\section*{Hamaker constant of aluminium films: a wrong use of the plasmon series and its repair}

The attempt below ranks two metal films by their van der Waals attraction and reaches a wrong answer, because it applies a free-electron formula to metals that also have interband transitions.

\subsection*{Premises}

Two identical, flat, parallel films face each other across a vacuum gap $d$. We treat the films as half-spaces with a local, isotropic permittivity, set the temperature to zero and take the interaction as non-retarded. The Hamaker constant $A$ fixes the energy per unit area $E$ and the pressure $P$, counted positive for attraction:
\begin{equation}
E=-\frac{A}{12\pi d^{2}},\qquad P=\frac{\partial E}{\partial d}=\frac{A}{6\pi d^{3}}.
\label{eq:def}
\end{equation}
Under these premises Lifshitz theory gives $A$ from the permittivity $\varepsilon$ at imaginary angular frequency $\omega=i\xi$:
\begin{equation}
A=\frac{3\hbar}{4\pi}\sum_{m=1}^{\infty}\frac{1}{m^{3}}\int_{0}^{\infty}\Delta(\xi)^{2m}\,d\xi,
\qquad
\Delta(\xi)=\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}.
\label{eq:lifshitz}
\end{equation}
Each film has a lossless Drude term with plasma frequency $\omega_p$ and one lossless interband oscillator of frequency $\omega_0$ and strength $\Omega^{2}$:
\begin{equation}
\varepsilon(\omega)=1-\frac{\omega_p^{2}}{\omega^{2}}+\frac{\Omega^{2}}{\omega_0^{2}-\omega^{2}},
\qquad
\varepsilon(i\xi)=1+\frac{\omega_p^{2}}{\xi^{2}}+\frac{\Omega^{2}}{\omega_0^{2}+\xi^{2}}.
\label{eq:eps}
\end{equation}
Model 1 stands for the aluminium film, and model 2 for a copper or gold film with which it is compared. All six parameters are assumed round values, so the results belong to the models and are not data on the real metals.

\begin{center}
\begin{tabular}{lccc}
\hline
Assumed parameters & $\hbar\omega_p$ (eV) & $\hbar\Omega$ (eV) & $\hbar\omega_0$ (eV)\\
\hline
Model 1 & 12 & 9 & 1.5\\
Model 2 & 9 & 20 & 5\\
\hline
\end{tabular}
\end{center}

The question is which pair attracts more strongly at the same gap: two films of model 1 or two films of model 2.

\subsection*{The wrong attempt}

\textbf{Step 1.} The Drude term diverges as $\xi\to0$, while the interband term stays finite. The attempt takes this as a reason to drop the interband term:
\begin{equation}
\varepsilon(i\xi)=1+\frac{\omega_p^{2}}{\xi^{2}}\qquad\mbox{(wrong for these films)}.
\label{eq:fault}
\end{equation}

\textbf{Step 2.} With the surface plasmon frequency $\omega_s=\omega_p/\sqrt{2}$, the reflection factor becomes
\begin{equation}
\Delta(\xi)=\frac{\omega_s^{2}}{\omega_s^{2}+\xi^{2}}.
\label{eq:drudedelta}
\end{equation}

\textbf{Step 3.} The substitution $\xi=\omega_s\tan\theta$ turns each integral in Eq.~\eqref{eq:lifshitz} into a Wallis integral,
\begin{equation}
\int_{0}^{\infty}\Delta^{2m}\,d\xi=\omega_s\int_{0}^{\pi/2}\cos^{4m-2}\theta\,d\theta
=\frac{\pi\omega_s}{2}\,\frac{(4m-3)!!}{(4m-2)!!},
\label{eq:wallis}
\end{equation}
where $n!!=n(n-2)(n-4)\cdots$ ends at 1 or 2.

\textbf{Step 4.} Summing over $m$ gives the plasmon series, whose value we call $A_D$:
\begin{equation}
A_D=\frac{3}{8}\hbar\omega_s\sum_{m=1}^{\infty}\frac{1}{m^{3}}\,\frac{(4m-3)!!}{(4m-2)!!}
=0.208\,\hbar\omega_s .
\label{eq:series}
\end{equation}
The first term is $3\hbar\omega_s/16$ and supplies 90.1 percent of the sum.

\textbf{Step 5.} The plasmon energies $\hbar\omega_s$ are 8.49 eV for model 1 and 6.36 eV for model 2. In zeptojoules ($1\ \mathrm{zJ}=10^{-21}\ \mathrm{J}$) the attempt obtains Hamaker constants of 283 zJ and 212 zJ. Its \textbf{wrong conclusion} is that the aluminium model attracts 1.33 times as strongly as model 2, in the ratio of the plasma frequencies.

\subsection*{The symptom}

A non-retarded surface plasmon lies where $\Delta$ has a pole, that is, where $\varepsilon(\omega)=-1$. If $\omega_s$ were the surface plasmon of the film, it would meet this condition. Inserting it into Eq.~\eqref{eq:eps} gives instead
\begin{equation}
\varepsilon(\omega_s)=-1+\frac{\Omega^{2}}{\omega_0^{2}-\omega_s^{2}},
\label{eq:symptom}
\end{equation}
which is $-2.16$ for model 1 and $-26.8$ for model 2. The attempt has built its series on a mode that neither film has.

An electron count shows what is missing. By the $f$-sum rule, the high-frequency limit of $\omega^{2}[1-\varepsilon(\omega)]$ is proportional to the density of electrons that take part in the response. Equation~\eqref{eq:eps} gives
\begin{equation}
\lim_{\omega\to\infty}\omega^{2}\,[1-\varepsilon(\omega)]=\omega_p^{2}+\Omega^{2},
\label{eq:sumrule}
\end{equation}
whereas the permittivity of the attempt gives $\omega_p^{2}$. The attempt has counted 64 percent of the responding electrons in model 1 and 16.8 percent in model 2.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. Steps 2 to 4 follow correctly from it, and Eq.~\eqref{eq:series} is the right Hamaker constant for identical lossless Drude metals, for which $\Omega=0$.

Step 1 compares the two terms at the wrong frequency. As $\xi\to0$, the factor $\Delta$ tends to 1 with or without the interband term. The integrals depend on how far in frequency $\Delta$ stays large, and in Eq.~\eqref{eq:drudedelta} it falls to $1/2$ at $\xi=\omega_s$. There the Drude term equals 2. The discarded term, $\Omega^{2}/(\omega_0^{2}+\omega_s^{2})$, equals 1.09 in model 1 and 6.11 in model 2, where it exceeds the term that was kept.

\subsection*{The mended derivation}

Keep all of Eq.~\eqref{eq:eps} and abbreviate $B=\omega_s^{2}+\Omega^{2}/2+\omega_0^{2}$, with $\omega_s$ still standing for $\omega_p/\sqrt{2}$. Clearing the fractions gives
\begin{equation}
\Delta(\xi)=\frac{(B-\omega_0^{2})\,\xi^{2}+\omega_s^{2}\omega_0^{2}}{\xi^{4}+B\xi^{2}+\omega_s^{2}\omega_0^{2}}.
\label{eq:fulldelta}
\end{equation}
The denominator factors as $(\xi^{2}+\omega_-^{2})(\xi^{2}+\omega_+^{2})$, where
\begin{equation}
\omega_\pm^{2}=\frac{1}{2}\left(B\pm\sqrt{B^{2}-4\omega_s^{2}\omega_0^{2}}\right).
\label{eq:modes}
\end{equation}
These are the two surface modes of the film, and both satisfy $\varepsilon(\omega_\pm)=-1$. Partial fractions split $\Delta$ into two terms of the Drude form:
\begin{equation}
\Delta(\xi)=\frac{f_-\,\omega_-^{2}}{\xi^{2}+\omega_-^{2}}+\frac{f_+\,\omega_+^{2}}{\xi^{2}+\omega_+^{2}},
\qquad
f_-=\frac{\omega_0^{2}-\omega_-^{2}}{\omega_+^{2}-\omega_-^{2}},
\qquad f_+=1-f_- .
\label{eq:partial}
\end{equation}
For the term $m=1$ we square this expression and use, for positive $a$ and $b$,
\begin{equation}
\int_{0}^{\infty}\frac{a^{2}b^{2}\,d\xi}{(\xi^{2}+a^{2})(\xi^{2}+b^{2})}=\frac{\pi}{2}\,\frac{ab}{a+b}.
\label{eq:cross}
\end{equation}
The two squares and the cross term then add up to
\begin{equation}
A^{(1)}=\frac{3\hbar}{16}\left(f_-^{2}\omega_-+f_+^{2}\omega_++\frac{4f_-f_+\,\omega_-\omega_+}{\omega_-+\omega_+}\right).
\label{eq:first}
\end{equation}
As $\Omega\to0$, one mode moves to $\omega_0$ and loses its weight, while the other moves to $\omega_s$. Equation~\eqref{eq:first} then returns to $3\hbar\omega_s/16$.

To include all $m$, sum under the integral with the trilogarithm $\mathrm{Li}_3(z)=\sum_{m\ge1}z^{m}/m^{3}$:
\begin{equation}
A=\frac{3\hbar}{4\pi}\int_{0}^{\infty}\mathrm{Li}_3\!\left(\Delta(\xi)^{2}\right)d\xi .
\label{eq:full}
\end{equation}
We evaluate this integral numerically, with $\Delta$ from Eq.~\eqref{eq:partial}.

The sign of the error follows without any integration. The interband term in $\varepsilon(i\xi)$ lies between 0 and $\Omega^{2}/\xi^{2}$. The permittivity is therefore enclosed by two Drude permittivities, with plasma frequencies $\omega_p$ and $\sqrt{\omega_p^{2}+\Omega^{2}}$. Since $\Delta$ is positive and increases with $\varepsilon$, every term of Eq.~\eqref{eq:lifshitz} is enclosed in the same way, and
\begin{equation}
A_D<A<A_D\sqrt{1+\Omega^{2}/\omega_p^{2}}
\label{eq:bounds}
\end{equation}
for positive $\Omega$ and $\omega_0$. Dropping the interband term thus underestimates the attraction. The upper bound is approached as $\omega_0\to0$, when the oscillator becomes a second Drude term.

\subsection*{The size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model 1 & Model 2\\
\hline
Lower mode $\hbar\omega_-$ (eV) & 1.20 & 1.97\\
Upper mode $\hbar\omega_+$ (eV) & 10.6 & 16.2\\
Weight $f_+$ & 0.993 & 0.918\\
Wrong value $A_D$ (zJ) & 283 & 212\\
Mended first term $A^{(1)}$ (zJ) & 316 & 426\\
Mended value $A$ (zJ) & 351 & 467\\
Upper bound (zJ) & 354 & 517\\
Shortfall $(A-A_D)/A$ (percent) & 19.2 & 54.5\\
\hline
\end{tabular}
\end{center}

In both models most of the weight sits on the upper mode, which lies above $\omega_s$. By Eq.~\eqref{eq:def}, the relative shortfall in $A$ carries over unchanged to energy and pressure. For the aluminium model at a gap of 1 nm, the attempt gives a binding energy $-E$ of 7.51 mJ/m$^{2}$ and a pressure of 15.0 MPa. The mended values are 9.30 mJ/m$^{2}$ and 18.6 MPa.

The two shortfalls differ, so they do not cancel in the comparison. The ratio of the Hamaker constant of model 1 to that of model 2 is 0.751, against the 1.33 of the attempt: the ranking is reversed. The attempt compared two lower bounds, and these do not fix the order of the quantities they bound. A comparison of aluminium with real copper or gold therefore needs the interband part of each metal's permittivity in Eq.~\eqref{eq:lifshitz}.

How does the interband term reverse the ranking? The plot shows the Hamaker constant of model 2 and its two bounds from Eq.~\eqref{eq:bounds} against $\hbar\Omega$, with $\hbar\omega_p$ fixed at 9 eV and $\hbar\omega_0$ at 5 eV. The attempt stays at 212 zJ, whereas the mended value rises from there, passes the 351 zJ of model 1 and reaches 467 zJ at the assumed strength of 20 eV.

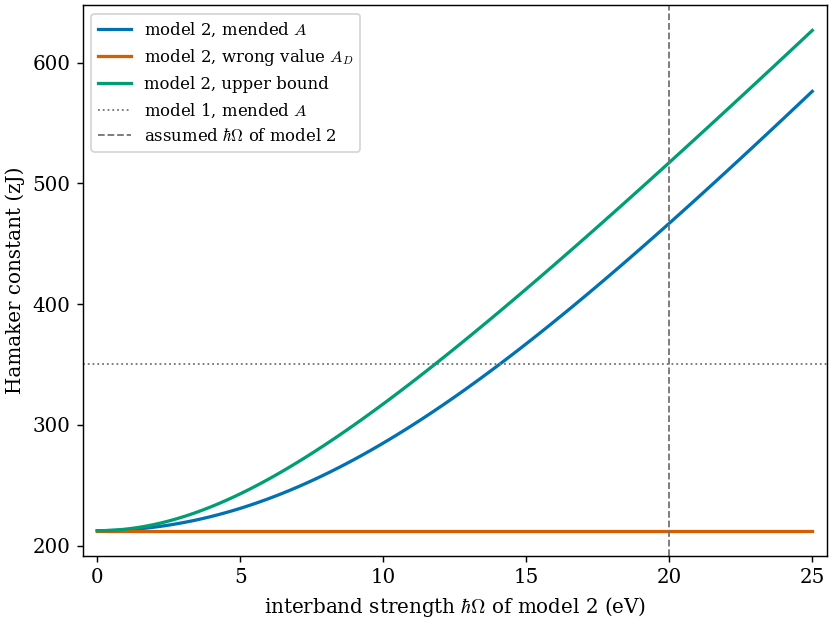

